\section*{Logarithmic sidewall fringe capacitance}

A floating gate has a vertical sidewall of height $h$ whose lower edge lies a distance $t$ above a horizontal electrode. If the field lines between the two are quarter circles, the capacitance per unit width is
\begin{equation}
C_f=\frac{2\varepsilon}{\pi}\ln\!\left(1+\frac{h}{t}\right).
\label{eq:main}
\end{equation}
The problems below derive this formula, find the boundary-value problem that it solves, compare it with a sidewall in an open spacer, and use it for an air gap beside a NAND cell.

\subsection*{Geometry and conventions}

The sidewall occupies $x=0$, $t<y<t+h$. The horizontal electrode occupies $y=0$, $x>0$. The spacer lies in the quadrant $x>0$, $y>0$. Nothing varies along the third direction, the width, so all charges, energies and capacitances are per unit width. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$. The sidewall is at potential $V$ and the electrode at zero.

Polar coordinates $(r,\theta)$ start at the corner $x=y=0$, with $\theta=0$ on the electrode and $\theta=\pi/2$ on the plane of the sidewall. The upper edge of the sidewall is at $r=R$, where $R=t+h$. One sidewall is counted in $C_f$; a gate with two sidewalls has twice this capacitance.

\subsection*{Problem 1: one flux tube}

Assume that each field line is a quarter circle centred on the corner, from the sidewall at height $r$ to the electrode at distance $r$. The spacer is uniform. Find the field on this line and the capacitance of the tube between $r$ and $r+dr$.

\textbf{Solution.} The line has length $\pi r/2$. The two arcs that bound the tube are concentric, so the tube has the same thickness $dr$ everywhere. No flux leaves through its sides and there is no charge in the spacer. The displacement is therefore constant along the tube, and so is the field $E$. The voltage is field times length:
\begin{equation}
V=E\,\frac{\pi r}{2}
\quad\Longrightarrow\quad
E(r)=\frac{2}{\pi}\,\frac{V}{r}.
\label{eq:field}
\end{equation}
The charge on the sidewall end of the tube is $dq=\varepsilon E\,dr$. Division by $V$ gives
\begin{equation}
dC=\frac{2\varepsilon}{\pi}\,\frac{dr}{r}.
\label{eq:tube}
\end{equation}
Each tube is a small parallel-plate capacitor with plate length $dr$ and plate distance $\pi r/2$.

\subsection*{Problem 2: the whole sidewall}

Add the tubes. Then find the height below which half of the sidewall charge sits, and the limit of a low sidewall, $h\ll t$.

\textbf{Solution.} All tubes share the same two electrodes, so they are in parallel and their capacitances add:
\begin{equation}
C_f=\frac{2\varepsilon}{\pi}\int_t^{t+h}\frac{dr}{r}
=\frac{2\varepsilon}{\pi}\ln\frac{t+h}{t},
\end{equation}
which is Eq.~\eqref{eq:main}. The result depends on the ratio $h/t$ alone: if both lengths shrink by the same factor, the capacitance per unit width stays the same.

Let half of the charge lie between $t$ and $r_{1/2}$. Then $\ln(r_{1/2}/t)=\tfrac12\ln(R/t)$, so
\begin{equation}
r_{1/2}=\sqrt{t\,(t+h)} .
\label{eq:half}
\end{equation}
This is the geometric mean of the two edge heights. It lies below their arithmetic mean, so the lower half of the sidewall carries more than half of the charge.

For $h\ll t$ the logarithm becomes $h/t$ and
\begin{equation}
C_f\to\frac{\varepsilon h}{\pi t/2},
\end{equation}
a parallel-plate capacitor with plate length $h$ and plate distance $\pi t/2$.

\subsection*{Problem 3: the boundary-value problem behind the circles}

Problem 1 assumed the shape of the field lines. Find a potential that has these lines, and state the boundary conditions under which it is the solution. Check the capacitance through the field energy.

\textbf{Solution.} Take
\begin{equation}
\phi(r,\theta)=\frac{2}{\pi}\,V\theta .
\label{eq:pot}
\end{equation}
It is zero on the electrode and $V$ on the sidewall. It satisfies Laplace's equation, because
\begin{equation}
\nabla^2\phi=\frac1r\frac{\partial}{\partial r}\!\left(r\frac{\partial\phi}{\partial r}\right)+\frac1{r^2}\frac{\partial^2\phi}{\partial\theta^2}=0 .
\end{equation}
Its field has no radial component, and its magnitude is $(1/r)\,\partial\phi/\partial\theta=V/(\pi r/2)$, as in Eq.~\eqref{eq:field}. No flux crosses the arcs $r=t$ and $r=R$.

Equation~\eqref{eq:pot} thus solves the problem of a quarter ring $t<r<R$ with its two straight sides as electrodes and its two arcs impermeable to flux. A solution of Laplace's equation with these mixed conditions is unique, so Eq.~\eqref{eq:main} is exact for the quarter ring.

The energy confirms the factor:
\begin{equation}
\frac{\varepsilon}{2}\int_0^{\pi/2}\!\!\int_t^{R}\left(\frac{2}{\pi}\,\frac{V}{r}\right)^2 r\,dr\,d\theta
=\frac{\varepsilon V^2}{\pi}\ln\frac{R}{t}
=\frac12\,C_fV^2 .
\end{equation}

\subsection*{Problem 4: open the ring}

Now let the uniform spacer fill the whole quadrant, without impermeable arcs. On the line $x=0$, above and below the sidewall, no flux crosses. This is the symmetry condition for one face of a thin vertical plate above a plane. Let $C$ be the capacitance of the sidewall in this open quadrant. Show that $C\ge C_f$.

\textbf{Solution.} Put charge $Q$ on the sidewall. The true field is $\mathbf D_0=-\varepsilon\nabla\phi_0$, with $\phi_0=V_0$ on the sidewall and zero on the electrode. Its energy is $\frac{1}{2}Q^2/C$.

As a trial field $\mathbf D$, take the circular field of Problem 3, scaled to the same charge $Q$, inside $t<r<R$, and zero elsewhere. Its normal component vanishes on both sides of each arc, so it is free of divergence in the whole quadrant. Its energy is $\frac{1}{2}Q^2/C_f$.

Write $\mathbf D=\mathbf D_0+\boldsymbol\delta$. The trial energy is
\begin{equation}
\frac{1}{2}\frac{Q^2}{C_f}=\frac{1}{2}\frac{Q^2}{C}+\int\frac{\mathbf D_0\cdot\boldsymbol\delta}{\varepsilon}\,dA+\int\frac{|\boldsymbol\delta|^2}{2\varepsilon}\,dA .
\label{eq:thomson}
\end{equation}
Since $\nabla\cdot\boldsymbol\delta=0$, the middle term is a boundary integral:
\begin{equation}
\int\frac{\mathbf D_0\cdot\boldsymbol\delta}{\varepsilon}\,dA
=-\oint\phi_0\,\boldsymbol\delta\cdot\mathbf n\,ds .
\end{equation}
Each part of the boundary gives zero:
\begin{itemize}
\item On the sidewall $\phi_0=V_0$ is constant, and $\boldsymbol\delta$ carries no net flux because both fields belong to the same $Q$.
\item On the electrode $\phi_0=0$.
\item On the rest of $x=0$ neither field has a normal component.
\item On a distant arc $\phi_0$ falls as $1/r$ and $\mathbf D_0$ as $1/r^2$, while the arc length grows as $r$.
\end{itemize}
The last term of Eq.~\eqref{eq:thomson} is not negative. Hence $Q^2/C_f\ge Q^2/C$, or
\begin{equation}
C\ge C_f .
\end{equation}
In the open quadrant the circular-line formula is a lower bound. The argument is Thomson's principle, applied to one trial field.

\subsection*{Problem 5: how far below?}

Find $C$ for the open quadrant of Problem 4, and compare it with $C_f$ for a tall sidewall, $h\gg t$.

\textbf{Solution.} A conformal map leaves a two-dimensional capacitance unchanged. With $z=x+iy$, the map $w=z^2$ opens the quadrant into the upper half-plane. The electrode becomes the positive real axis and the sidewall becomes the interval from $-R^2$ to $-t^2$. A second map,
\begin{equation}
\zeta=\int_0^{w}\frac{dw'}{\sqrt{w'(w'+t^2)(w'+R^2)}},
\end{equation}
takes the half-plane to a rectangle. The two electrodes become opposite sides, and no flux crosses the other two. The rectangle is a parallel-plate capacitor without fringe.

Define
\begin{equation}
K(m)=\int_0^{\pi/2}\frac{d\alpha}{\sqrt{1-m\sin^2\alpha}},\qquad m=\frac{t^2}{R^2}.
\end{equation}
The plate length follows with $u=t^2\tan^2\alpha$, and the plate distance with $s=t^2\sin^2\alpha$:
\begin{align}
\int_0^\infty\frac{du}{\sqrt{u(u+t^2)(u+R^2)}}&=\frac{2}{R}\,K(1-m),\\
\int_0^{t^2}\frac{ds}{\sqrt{s(t^2-s)(R^2-s)}}&=\frac{2}{R}\,K(m).
\end{align}
Their ratio gives
\begin{equation}
C=\varepsilon\,\frac{K(1-m)}{K(m)} .
\label{eq:open}
\end{equation}
For $m\to0$ the integrals behave as $K(m)\to\pi/2$ and $K(1-m)\to\ln(4/\sqrt m)$. With $1/\sqrt m=R/t$,
\begin{equation}
C\to\frac{2\varepsilon}{\pi}\left[\ln\!\left(1+\frac ht\right)+\ln4\right].
\label{eq:offset}
\end{equation}
The circular lines give the correct factor in front of the logarithm. They miss a constant, $(2\varepsilon/\pi)\ln4=0.883\,\varepsilon$.

\begin{center}
\begin{tabular}{cccc}
$h/t$ & $C_f/\varepsilon$ & $C/\varepsilon$ & $(C-C_f)/\varepsilon$\\ \hline
1 & 0.441 & 1.28 & 0.838\\
4 & 1.02 & 1.90 & 0.876\\
9 & 1.47 & 2.35 & 0.881
\end{tabular}
\end{center}

The last column rises toward the constant in Eq.~\eqref{eq:offset}. For two tall sidewalls of different height in the open quadrant, the constant cancels from the difference of their capacitances, and Eq.~\eqref{eq:main} gives that difference.

The circular-line capacitance $C_f$ is compared with the open-quadrant capacitance $C$ and its tall-sidewall limit, Eq.~\eqref{eq:offset}, as functions of $h/t$, all divided by the permittivity $\varepsilon$ of the uniform spacer. For tall sidewalls $C$ merges with its limit and runs parallel to $C_f$. For low sidewalls $C$ drops below the limit, but $C_f$ is then only a small part of it.

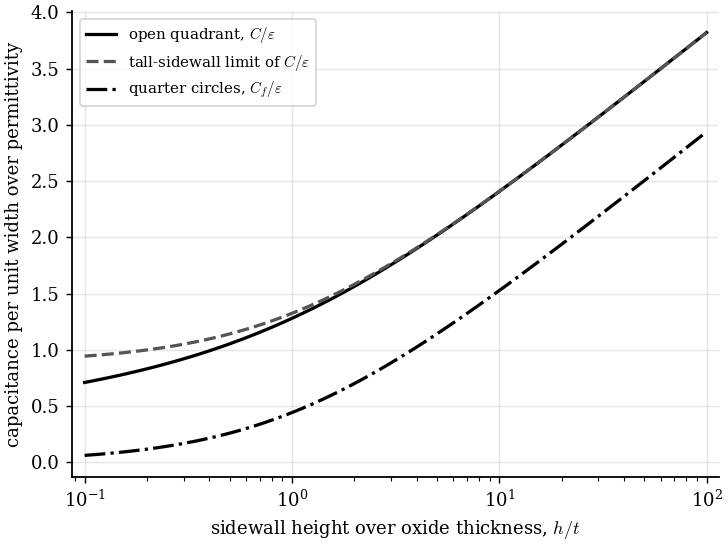

\subsection*{Problem 6: an oxide foot in the corner}

An air gap may stop short of the corner. Let the quarter ring have permittivity $\varepsilon_1$ for $t<r<r_1$ and $\varepsilon_2<\varepsilon_1$ for $r_1<r<R$. Find the capacitance. Which share of the reduction from a full fill with $\varepsilon_1$ to a full fill with $\varepsilon_2$ remains?

\textbf{Solution.} The potential of Eq.~\eqref{eq:pot} still solves the problem. The permittivity varies along $r$, while the field points along $\theta$, so $\nabla\cdot(\varepsilon\nabla\phi)=0$ on each side of the interface. At $r=r_1$ the tangential field is continuous and the normal displacement is zero on both sides. Each tube lies in one material, and the sum of the tubes is
\begin{equation}
C_f=\frac2\pi\left(\varepsilon_1\ln\frac{r_1}{t}+\varepsilon_2\ln\frac{R}{r_1}\right).
\label{eq:foot}
\end{equation}
The full fills have $C_1=(2\varepsilon_1/\pi)\ln(R/t)$ and $C_2=(2\varepsilon_2/\pi)\ln(R/t)$. The remaining share of the reduction is
\begin{equation}
\eta=\frac{C_1-C_f}{C_1-C_2}=\frac{\ln(R/r_1)}{\ln(R/t)} .
\label{eq:eta}
\end{equation}
The permittivities cancel. To keep a chosen share $\eta$, the foot must end at
\begin{equation}
r_1=R\left(\frac tR\right)^{\eta}.
\label{eq:r1}
\end{equation}

\subsection*{Problem 7: an air-gap spacer beside a NAND cell}

A model NAND string has floating gates of length $L=30$~nm and height $h=30$~nm, on a tunnel oxide of thickness $t=8$~nm. Neighbouring gates are $s=80$~nm apart. The spacer reaches down to the silicon surface between them. Compare three spacers: oxide, air above an oxide foot that ends at $r_1=12$~nm, and air throughout. Find the fringe capacitance of one sidewall, the coupling ratio, and the floating-gate potential at a control-gate voltage of 18~V.

The relative permittivities are assumed to be 3.9 for the tunnel and spacer oxide and 1 for the air gap. The capacitance $C_{CG}$ between control gate and floating gate is assumed to be $a=1.5$ times the tunnel-oxide capacitance.

Further premises:
\begin{itemize}
\item Channel and junctions are treated as one conducting plane at zero potential.
\item The floating gates carry no net charge.
\item All cells of the periodic string are biased alike, so no flux crosses the midplane between two gates.
\item The fringe field follows quarter circles, as in Problem 6.
\end{itemize}

\textbf{Solution.} The outermost circle lands at $R=t+h=38$~nm from the gate edge. This is less than $s/2=40$~nm, so the circles of two neighbouring gates do not meet, and the full height $h$ enters the formula.

Under the gate, the parallel-plate capacitance per unit width is $C_{tun}=\varepsilon_{ox}L/t=129$~pF/m. Zero net charge on the floating gate means
\begin{equation}
C_{CG}(V_{FG}-V_{CG})+(C_{tun}+{2}C_f)V_{FG}=0 .
\end{equation}
The coupling ratio follows:
\begin{equation}
\alpha=\frac{V_{FG}}{V_{CG}}=\frac{a}{1+a+{2}C_f/C_{tun}} .
\label{eq:alpha}
\end{equation}
Equation~\eqref{eq:main} gives $C_f$ for the two uniform spacers, and Eq.~\eqref{eq:foot} gives it for the spacer with a foot.

\begin{center}
\begin{tabular}{lccc}
Spacer & $C_f$ (pF/m) & $\alpha$ & $V_{FG}$ (V)\\ \hline
oxide & 34.3 & 0.495 & 8.91\\
air above oxide foot & 15.4 & 0.548 & 9.86\\
air & 8.78 & 0.569 & 10.2
\end{tabular}
\end{center}

Replacing oxide by air divides $C_f$ by the ratio of the permittivities and raises the coupling ratio. The floating-gate potential that the oxide-spacer cell reaches at 18~V needs 15.7~V on the control gate of the air-spacer cell.

The foot covers 4~nm of the 30~nm sidewall, a fraction 0.13 of its height. By Eq.~\eqref{eq:eta} it leaves a share $\eta=0.74$ of the capacitance reduction, so the lost share is larger than the covered fraction of the height. By Eq.~\eqref{eq:half}, half of the charge on a sidewall with a uniform spacer lies within the lowest 9.44~nm.

To keep a share $\eta=0.9$, Eq.~\eqref{eq:r1} requires $r_1=9.35$~nm. The oxide may then climb the sidewall by no more than 1.35~nm. In this model, the depth of the air gap near the lower gate edge matters more than the same length of air gap near the top, because each slice of sidewall counts with weight $1/r$.